# Response of the $c=3$ spin-orbital chain to four changes

## Question and premises

I take a chain with one fermion per site, carrying a spin $\mathbf S$ and an orbital pseudospin $\boldsymbol\tau$, both of size 1/2:

$$H=K\sum_i\left(2\,\mathbf S_i\cdot\mathbf S_{i+1}+\tfrac12\right)\left(2\,\boldsymbol\tau_i\cdot\boldsymbol\tau_{i+1}+\tfrac12\right),\qquad K>0 .$$

Each bracket swaps one label between neighbours, so the product swaps the whole four-valued state and $H$ is SU(4) invariant. I ask for the sign and size of the response when I release the charge, change the number of orbitals, open an orbital gap, or couple right movers to left movers.

My premise is a continuum description, written for $k$ orbitals and $N=2k$ flavours. Each flavour has a right mover and a left mover with velocity $v$ and Fermi wave number $q_F=\pi/(Na)$, where $a$ is the lattice spacing. In the baseline $k=2$, the charge sector is gapped, and no other interaction acts. I hold $v$ fixed in every change. The thermal energy $k_BT$ lies far below $\hbar v/a$ and below the charge gap where there is one. The ring length $\mathcal L$ is much larger than $\hbar v/k_BT$.

For this model I assume $v=$ 20000 m/s, $a=$ 0.4 nm and a spin $g$-factor of 2, with no coupling of the orbitals to the magnetic field. Then $\hbar v/a=$ 32.9 meV. I evaluate thermal quantities at $T=$ 4 K, where $k_BT=$ 0.345 meV, and ground-state correlations at $x/a=$ 1000.

## Currents and the Sugawara Hamiltonian

I treat the right movers, with antiperiodic boundary conditions; the left movers are a second copy. For SU($M$) generators normalised by $\mathrm{tr}\,t^at^b=\delta^{ab}/2$, the current $J^a(x)=\,:\!\psi^\dagger t^a\psi\!:\,=\mathcal L^{-1}\sum_nJ^a_ne^{2\pi inx/\mathcal L}$ obeys the Kac-Moody algebra

$$[J^a_n,J^b_m]=if^{abc}J^c_{n+m}+\frac{\kappa}{2}\,n\,\delta^{ab}\delta_{n+m,0}.$$

For $n>0$, $J^a_{-n}$ can lift a fermion out of $n$ occupied levels, so each copy of the fundamental representation adds $n/2$ to the squared norm of $J^a_{-n}|0\rangle$. The level $\kappa$ therefore counts copies. The spin currents form SU(2)$_k$, the orbital currents SU($k$)$_2$, and the full flavour currents SU($N$)$_1$.

The Sugawara generators are $L_n=A\sum_m:\!J^a_{n-m}J^a_m\!:$, with $A$ chosen so that $[L_n,J^a_m]=-mJ^a_{n+m}$. I fix $A$ on the state $J^b_{-1}|0\rangle$, which must have $L_0=1$. The term $J^a_0J^a_0$ gives the adjoint Casimir $M$, and $2J^a_{-1}J^a_1$ gives $\kappa$, so $A=1/(\kappa+M)$.

The central charge follows from $c/2=\langle0|L_2L_{-2}|0\rangle=A\langle0|J^a_1J^a_{-1}|0\rangle$. On a primary state, which all $J^a_{n>0}$ annihilate, $L_0$ reduces to $A$ times the Casimir $C_r$ of its representation. Hence

$$c=\frac{\kappa(M^2-1)}{\kappa+M},\qquad h=\frac{C_r}{\kappa+M},$$

with $C_r=(M^2-1)/(2M)$ for the fundamental. The chiral Hamiltonian is $(2\pi\hbar v/\mathcal L)L_0$ up to a constant. For the spin sector the energy density, central charge and weights are

$$\mathcal H=\frac{2\pi\hbar v}{k+2}:\!\mathbf J\cdot\mathbf J\!:,\qquad c=\frac{3k}{k+2},\qquad h_j=\frac{j(j+1)}{k+2}.$$

An abelian current with $[J_n,J_{-n}]=\kappa_0n$ has $c=1$ and contributes $J_0^2/(2\kappa_0)$ to $L_0$. For the charge $Q$, $\kappa_0=2k$, which gives $Q^2/(4k)$. For $J^z$, $\kappa_0=k/2$, which gives $(J^z_0)^2/k$.

## The embedding and the baseline

Charge, spin and orbital currents commute with each other. Their central charges, and their shares of the weight of one fermion, add up to

$$1+\frac{3k}{k+2}+\frac{2(k^2-1)}{k+2}=2k,\qquad \frac1{4k}+\frac{3}{4(k+2)}+\frac{k^2-1}{2k(k+2)}=\frac12 .$$

These are the values for $2k$ free fermions. The difference between the free stress tensor and the sum of the three Sugawara tensors thus has $c=0$, and by the coset theorem it vanishes in a unitary theory. This is the conformal embedding of U(1) × SU(2)$_k$ × SU($k$)$_2$.

I check the coefficients at $k=2$ by putting $Q$ fermions into the lowest empty level, which costs $L_0=Q/2$. With total spin $j$ and total pseudospin $j'$, the sum $Q^2/8+[j(j+1)+j'(j'+1)]/4$ equals $Q/2$ on all 16 states.

Removing the charge leaves SU($2k$)$_1$, with $c=2k-1$. For the baseline this is $c=3/2+3/2=3$, shared equally between spin and orbital.

**Heat capacity.** For a conformal theory with both chiralities, the heat capacity per length is $\gamma T$, with

$$\gamma=\frac{\pi ck_B^2}{3\hbar v}.$$

**Susceptibility.** A total spin $S^z$, split equally between right and left movers, costs $2(2\pi\hbar v/\mathcal L)(S^z/2)^2/k=\pi\hbar v(S^z)^2/(k\mathcal L)$. I add the Zeeman energy $-g\mu_BBS^z$ and minimise. The moment per length and per unit field is

$$\chi=\frac{k\,(g\mu_B)^2}{2\pi\hbar v}.$$

So $\gamma$ measures the central charge and $\chi$ measures the spin level. Their quotient defines the Wilson ratio, from which $v$ cancels:

$$R_W=\frac{4\pi^2}{3}\left(\frac{k_B}{g\mu_B}\right)^2\frac{\chi}{\gamma}=\frac{2k}{c}.$$

**Correlations.** The $2q_F$ operator $\psi^\dagger_{R\alpha}\psi_{L\beta}$ is a charge factor times an SU($N$)$_1$ matrix field $G_{\alpha\beta}$. In the charge-gapped state I replace the charge factor by a nonzero constant. Then $G$ has weight $h=1/2-1/(4k)$ in each chirality and scaling dimension $2h$. Its correlations fall as $\cos(2q_Fx)/x^\eta$, with

$$\eta=4h=2-\frac1k .$$

The baseline has $h=3/16+3/16=3/8$, $\eta=3/2$, a period of four sites and $R_W=4/3$. Per site, its heat capacity is $\gamma_0Ta=$ 0.0329 $k_B$, and $\chi_0a/\mu_B^2=$ 0.0387 meV$^{-1}$.

## Change 1: I release the charge

I let the charge sector be gapless and free, with the same velocity $v$.

**Reasoning.** One gapless mode joins three, so $\gamma$ should rise by a third. The field couples to a spin current, which commutes with the charge sector, so $\chi$ should stay fixed. The charge factor of the $2q_F$ operator now fluctuates, so correlations should decay faster.

**Calculation.** The central charge becomes $1+3=4$ and the spin level stays at 2. Thus $\gamma/\gamma_0=4/3$, $\chi/\chi_0=1$ and $R_W=1$. As a check, four free flavours, each with density of states $1/(\pi\hbar v)$ per length, have the Pauli susceptibility $4(g\mu_B/2)^2/(\pi\hbar v)$, which equals $\chi_0$.

The weight grows from $3/8$ to $3/8+1/8=1/2$, so $\eta=2$. With both envelopes normalised at $x=a$, the correlation at my chosen distance is multiplied by $(x/a)^{-1/2}=$ 0.0316.

## Change 2: I alter the number of orbitals

I keep one fermion per site, the charge gap and the full SU($2k$) symmetry, and go to $k=1$ or $k=3$.

**Reasoning.** Each orbital adds one unit to the spin level, so $\chi$ should halve for $k=1$ and rise by half for $k=3$. Each orbital also adds two fermion modes, while the charge gap removes one mode whatever $k$ is. The relative change of $\gamma$ should therefore exceed that of $\chi$ in both directions, and $R_W$ should fall with growing $k$. The frozen charge takes a smaller share of the fermion weight at larger $k$, so $\eta$ should rise.

**Calculation.** For $k=1$ the orbital sector is absent and SU(2)$_1$ has $c=1$. Then $\gamma/\gamma_0=1/3$, $\chi/\chi_0=1/2$ and $R_W=2$. The weight is $h_{1/2}=1/4$, so $\eta=1$, with a period of two sites.

For $k=3$ the spin sector has $c=9/5$ and the orbital sector $c=16/5$, which sum to 5. Then $\gamma/\gamma_0=5/3$, $\chi/\chi_0=3/2$ and $R_W=6/5$. The exponent is $\eta=5/3$, with a period of six sites. The spin sector supplies 15 percent of the increase in $\gamma$, and the orbital sector supplies the rest.

## Change 3: I open a gap in the orbital sector

At $k=2$ the orbital theory SU(2)$_2$ is equivalent to three Majorana fermions, each with $c=1/2$. They form its $j'=1$ primary field, of weight $h_1=1/2$. I give all three the dispersion $\sqrt{\Delta^2+(\hbar vq)^2}$ through a mass term that contains no spin field, with $\Delta$ well below $\hbar v/a$.

**Reasoning.** The spin sector is untouched, so $\chi$ should stay fixed. For $k_BT\ll\Delta$ half of the central charge is frozen out, so $\gamma$ should halve and $R_W$ should double.

For $k_BT\gg\Delta$ I use the entropy. Its change is of second order in $\Delta$, so by dimensions it scales as $\Delta^2/(\hbar vT)$ per length and vanishes at high temperature. The entropy per length also vanishes at $T=0$, with or without the gap. Hence $\int_0^\infty\delta\gamma\,dT=0$, and the loss at low temperature must be repaid. I expect a small gap to raise $\gamma$, by a relative amount of order $(\Delta/k_BT)^2$.

**Calculation.** I set $y=\Delta/k_BT$ and $u=\hbar vq/k_BT$. The heat capacity of one massive Majorana band, divided by its massless value, is

$$f(y)=\frac{6}{\pi^2}\int_0^\infty\phi\!\left(\sqrt{u^2+y^2}\right)du,\qquad \phi(\epsilon)=\frac{\epsilon^2}{4\cosh^2(\epsilon/2)},$$

with $f(0)=1$. Defining $\gamma$ still as heat capacity per length divided by $T$, I have $\gamma/\gamma_0=(1+f)/2$.

For small $y$ the integral changes by $y^2\int_0^\infty\phi'(u)\,du/(2u)$. Integration by parts turns this into $y^2\int_0^\infty\phi(u)\,du/(2u^2)=y^2/4$. Therefore

$$\frac{\gamma}{\gamma_0}=1+\frac{3y^2}{4\pi^2}+O(y^4),$$

which has the predicted positive sign.

For an assumed gap of 0.3 meV, $y=$ 0.870. The quadratic term gives a rise of 5.8 percent, and the full integral gives 4.5 percent. For an assumed gap of 3 meV, $y=$ 8.70 and $f=$ 0.0334, so $\gamma$ falls by 48.3 percent, close to the predicted half. As $y\to\infty$ the remaining theory is SU(2)$_2$, with $c=3/2$ and $R_W=8/3$.

As the orbital gap opens, the heat capacity first rises above the baseline, passes through a shallow maximum and then falls towards the half that the spin sector supplies. I plot $\gamma/\gamma_0=(1+f)/2$ against $y=\Delta/k_BT$ at fixed $v$, and the two points mark the gaps of 0.3 meV and 3 meV at $T=$ 4 K.

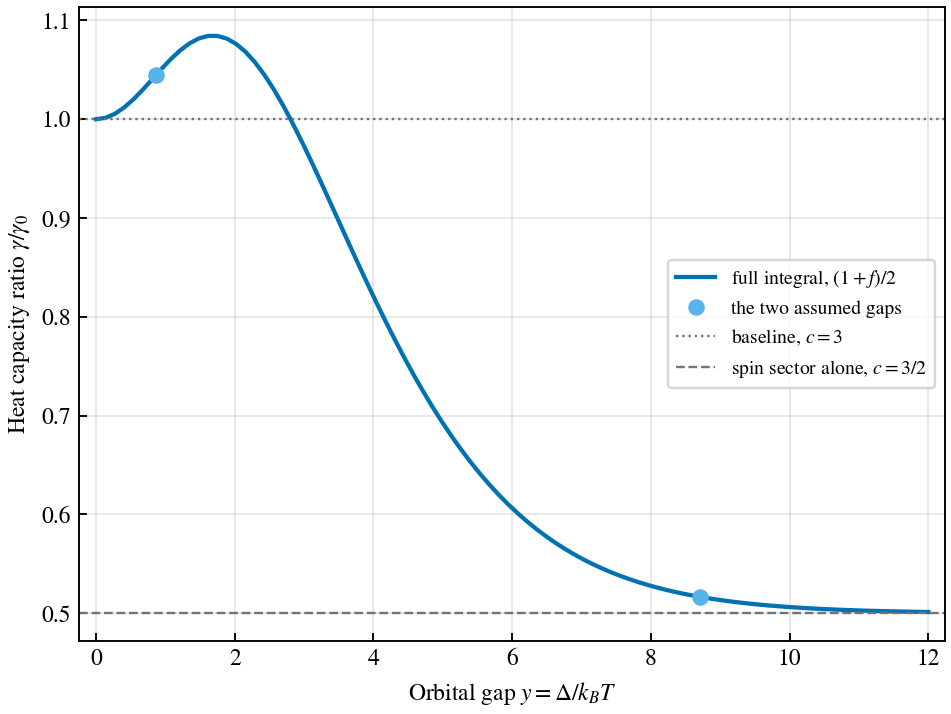

## Change 4: I couple right and left movers

I add the SU($N$)-invariant marginal term

$$H'=-2\pi\hbar v\,\lambda\int dx\;J^a_R(x)J^a_L(x),$$

summed over all $N^2-1$ flavour currents. I assume the bare value $\lambda_0=$ 0.2 at the scale $a$. I work to first order in the running coupling and use its one-loop flow.

**Reasoning.** Positive $\lambda$ favours parallel right and left flavour charges. A field polarises both alike, so $\chi$ should rise. At zero field $\langle J_R^aJ_L^a\rangle=\langle J_R^a\rangle\langle J_L^a\rangle=0$, so $\gamma$ has no first-order change.

The $N^2$ components of $G$ split into an adjoint and a singlet. By symmetry the adjoint gives the $2q_F$ part of the spin and orbital densities, and the singlet gives that of the bond energy. In the singlet the two charges are opposed, so the $2q_F$ bond-energy correlations should weaken. Since $J^a_{R0}J^a_{L0}$ is traceless on these states, the 15 adjoint components of SU(4) should each shift the other way, by 1/15 as much.

**Calculation of the flow.** In the Euclidean plane, with currents rescaled by $2\pi$, the action gains $\tilde\lambda\int d^2r\,O$, where $O=J_R^aJ_L^a$ and $\tilde\lambda=-\lambda/2\pi$. The current algebra and $f^{abc}f^{abd}=N\delta^{cd}$ give the term $-N\,O/r^2$ in the operator product $O(r)O(0)$. Integrating the second-order term over a shell of logarithmic width $d\ell$ gives $d\tilde\lambda=\pi N\tilde\lambda^2d\ell$. Thus

$$\frac{d\lambda}{d\ell}=-\frac N2\lambda^2,\qquad \lambda(\ell)=\frac{\lambda_0}{1+N\lambda_0\ell/2}.$$

**Calculation of the correlations.** On the ring, $H'$ shifts the energy of a state created by $G$ by $-(2\pi\hbar v/\mathcal L)\lambda b$, where $b$ is the eigenvalue of $J^a_{R0}J^a_{L0}$. The scaling dimension becomes $2h-\lambda b$. From the Casimirs, $b=\tfrac12[C_{\rm total}-(N^2-1)/N]$, so

$$b_{\rm adjoint}=\frac1{2N},\qquad b_{\rm singlet}=-\frac{N^2-1}{2N}.$$

By the Callan-Symanzik equation, the envelope at $\ell=\ln(x/a)$ acquires the factor

$$\exp\left(2b\int_0^\ell\lambda\,d\ell'\right)=\left(1+\frac{N\lambda_0\ell}{2}\right)^{4b/N}.$$

For SU(4) and $\lambda_0\ell\gg1$, with $x$ in units of $a$, the $2q_F$ parts of the spin and bond-energy correlations are

$$C_{\rm spin}\sim\cos\frac{\pi x}{2}\,\frac{(\ln x)^{1/8}}{x^{3/2}},\qquad C_{\rm bond}\sim\cos\frac{\pi x}{2}\,\frac{(\ln x)^{-15/8}}{x^{3/2}}.$$

The logarithmic exponents stand in the predicted ratio. For $k=1$ the same formula gives

$$C_{\rm spin}\sim(-1)^x\frac{(\ln x)^{1/2}}{x},\qquad C_{\rm bond}\sim(-1)^x\frac{(\ln x)^{-3/2}}{x}.$$

At my chosen distance the $2q_F$ spin correlation of the SU(4) chain is multiplied by 1.18 and the $2q_F$ bond-energy correlation by 0.0833. For $k=1$ the factors are 1.54 and 0.272. At equal $\lambda_0$ the SU(4) chain thus shows the weaker spin enhancement and the stronger suppression of the $2q_F$ bond-energy correlation.

**Calculation of the susceptibility.** The spin $S^z$ is $\sqrt k$ times a normalised SU($N$) generator. In a field, the current of that generator has the mean value $\chi B/(2\sqrt k\,g\mu_B)$ in each chirality, with $\chi$ the unperturbed value. Inserting this in $H'$ changes the free energy per length by $-\lambda\chi B^2/4$, so $\delta\chi/\chi=\lambda/2$. I stop the flow at the thermal length, $\ell_T=\ln[\hbar v/(ak_BT)]=$ 4.56. For SU(4) this gives $\lambda=$ 0.0708 and a rise in $\chi$ of 3.5 percent.

**The opposite sign.** For $\lambda_0<0$ the first-order shifts reverse and $|\lambda|$ grows with distance. The one-loop solution diverges at $x/a=\exp[2/(N|\lambda_0|)]$, which is 12.2 for SU(4) at the same $|\lambda_0|$. This is shorter than both my chosen distance and the thermal length, so the weak-coupling premise admits the positive sign at those scales and excludes the negative one.

## The thermal responses side by side

| Change in the model | $\gamma/\gamma_0$ | $\chi/\chi_0$ | $R_W$ |
|---|---|---|---|
| Baseline | 1 | 1 | 1.33 |
| Charge released | 1.33 | 1 | 1 |
| One orbital | 0.333 | 1/2 | 2 |
| Three orbitals | 1.67 | 3/2 | 1.20 |
| Orbital gap of 0.3 meV | 1.05 | 1 | 1.28 |
| Orbital gap of 3 meV | 0.517 | 1 | 2.58 |
| Marginal coupling, first order | 1 | 1.04 | 1.38 |

At fixed $v$, the changes confined to the charge or orbital sector move $\gamma$ and leave $\chi$ fixed. A change in the number of orbitals alters both the central charge and the spin level, and so moves both. The marginal coupling moves $\chi$ at first order and leaves $\gamma$ fixed at that order.